Dear Ines,

Your question was how many nucleation seeds a grain of a SrBi₂Ta₂O₉ film starts with, and how long a seed lives, when all you record is switchable polarisation against cycle number. I have worked it through on a set of readings made up for this exercise and rounded as data are. The two numbers that come out belong to the model applied to these readings, not to the material.

THE READINGS

Let N be the cycle number, counted in blocks of G = 10¹⁰ cycles, so x = N/G. Let p be the switchable polarisation divided by its pristine value.

x = 1, 2 and 3: p = 1.00 each time
x = 4: p = 0.97
x = 5: p = 0.75
x = 6: p = 0.39
x = 7: p = 0.16
x = 8: p = 0.07

Each p has an independent standard error σ = 0.01, rounding included. The pristine reading, by which all of them are divided, has a relative standard error ε₀ = 0.01, independent of the others. Wanted are the mean number m of seeds per grain and the seed lifetime N₀, with their errors.

THE MODEL

I take these premises. Grains are isolated: no domain wall passes from one to the next. A grain switches completely if it has at least one live seed, and not at all otherwise. The initial seed number is Poisson distributed with mean m and is independent of the grain's polarisation. Each seed survives N cycles with probability s = exp(−N/N₀), independently of the rest. The film has so many grains that averages may replace counts.

The probability that a grain has no live seed left is

Σₖ e^(−m) (mᵏ/k!) (1 − s)ᵏ = e^(−m) e^(m(1−s)) = e^(−ms).

Dividing the switchable fraction by its initial value gives

p = [1 − exp(−m e^(−N/N₀))] / [1 − e^(−m)].

With many seeds per grain I set the denominator to 1 and check that step at the end. Then u = −ln(1 − p) is the mean number of live seeds per grain, and its logarithm is a straight line:

y = ln u = a − b x, with a = ln m and b = G/N₀.

WHAT EACH READING IS WORTH

Differentiating y gives δy = δp/g, with

g = −(1 − p) ln(1 − p) = u e^(−u).

The standard error of y is therefore σ/g, and the least-squares weight is w = g²/σ². For your readings:

x = 4: y = 1.25 ± 0.10
x = 5: y = 0.33 ± 0.03
x = 6: y = -0.70 ± 0.03
x = 7: y = -1.75 ± 0.07
x = 8: y = -2.62 ± 0.15

On the plateau p = 1 makes y infinite, but w, wy and wy² all tend to zero as p → 1. The first three readings thus add nothing to the sums below. The factor g is largest at u = 1, so the line is pinned most tightly by a reading at p = 1 − 1/e = 0.63, where one live seed per grain is left on average.

THE FIT

Write S = Σw, X = Σwx/S, Y = Σwy/S and Q = Σw(x − X)². Minimising Σw(y − a + bx)² gives

b = −Σw(x − X)y / Q,
a = Y + bX.

The numbers are X = 5.55, b = 1.01 and a = 5.37. Hence

m = eᵃ = 215 seeds per grain,
N₀ = G/b = 9.89 × 10⁹ cycles.

The minimum of the weighted sum of squares is 1.5. Independent errors of size σ would give 3 on average (five readings less two parameters), so the scatter does not contradict the line. At x = 3 the fitted model predicts a loss 1 − p of 3.2 × 10⁻⁵, below σ, and smaller losses at x = 1 and 2. The plateau readings agree with it as well.

HOW INDEPENDENT ERRORS CARRY THROUGH

I hold the weights fixed, which drops terms proportional to the residuals. Since var(yᵢ) = 1/wᵢ,

var(Y) = 1/S and var(b) = 1/Q.

The covariance of Y and b is −Σw(x − X)/(SQ) = 0. From a = Y + bX it follows that

var(a) = 1/S + X²/Q and cov(a, b) = X/Q.

The second term in var(a) is the price of extrapolating from X back to x = 0. The covariance is positive, so an overestimate of m tends to come with an underestimate of N₀.

Now take the halving point. Setting p = 1/2 gives u = ln 2, so

N½ = N₀ ln(m/ln 2), or h = N½/G = (a − ln ln 2)/b.

Its first-order change is δh = (δa − h δb)/b = [δY − (h − X) δb]/b, and therefore

var(h) = [1/S + (h − X)²/Q] / b².

Here h = 5.67 lies close to X = 5.55, and the extrapolation term nearly drops out.

HOW THE PRISTINE READING CARRIES THROUGH

If the pristine value is read too high by a fraction ε, every p is too low by the factor 1 − ε to first order. Then δyᵢ = −ε tᵢ with tᵢ = pᵢ/gᵢ. With T = Σwt/S and K = Σw(x − X)t/Q, the formulas of the fit give

δb = εK,
δa = −ε(T − XK),
δh = −ε[T + (h − X)K]/b.

For these data T = 2.05 and K = −1.32. An error of size ε₀ shifts ln m by 0.094 in magnitude, against 0.14 from the independent errors. More cycling points do not average this shift away if they share the same pristine reading.

Since the two sources are independent, their squares add:

ln m = 5.37 ± 0.17, so m lies between 181 and 255 at one standard error;
N₀ = 9.89 × 10⁹ cycles, with standard error 2.8 × 10⁸ cycles;
N½ = 5.67 × 10¹⁰ cycles, with standard error 2.7 × 10⁸ cycles.

In relative terms the error is 0.48 per cent for N½ and 2.8 per cent for N₀. The halving point is the best determined of the three quantities, and the seed number the worst.

THE DENOMINATOR, AND WHY THE FALL LOOKS SUDDEN

Restoring the denominator means replacing p by p(1 − e^(−m)) before taking logarithms. That is a pristine-reading correction with ε = e^(−m). For the fitted m this is 5 × 10⁻⁹⁴, far below ε₀, so the simplification is consistent with its own result.

The same line tells you how sharp the fall is. Polarisation reaches 9/10 at u = ln 10 and 1/10 at u = ln(10/9), so the fall between them takes

ΔN = N₀ ln[ln 10 / ln(10/9)] = 3.05 × 10¹⁰ cycles,

whatever m is, as long as e^(−m) may be dropped. The halving point, by contrast, moves out as ln m. The ratio ΔN/N½ is 0.54 here and tends to zero as m grows: extra seeds lengthen the plateau and leave the width of the fall unchanged. In your data, then, the width of the fall gives N₀, and its position in units of N₀ gives m.

The switchable polarisation p is plotted against x for m = 21.5, 215 and 2150 seeds per grain, with N₀ held at the fitted 9.89 × 10⁹ cycles, together with your readings. The readings lie close to the middle curve. The other two have a fall of the same width, moved to earlier or later cycles.

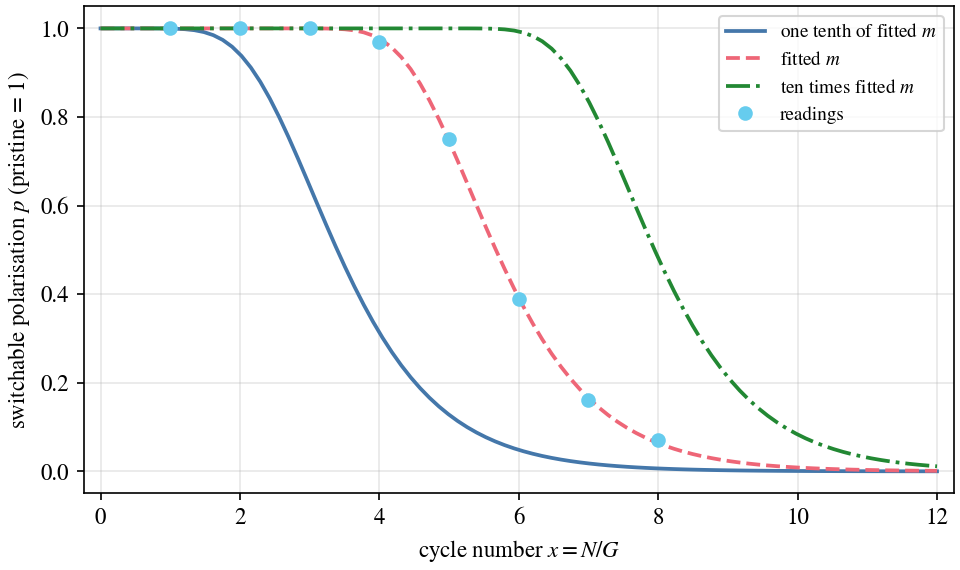

Jonas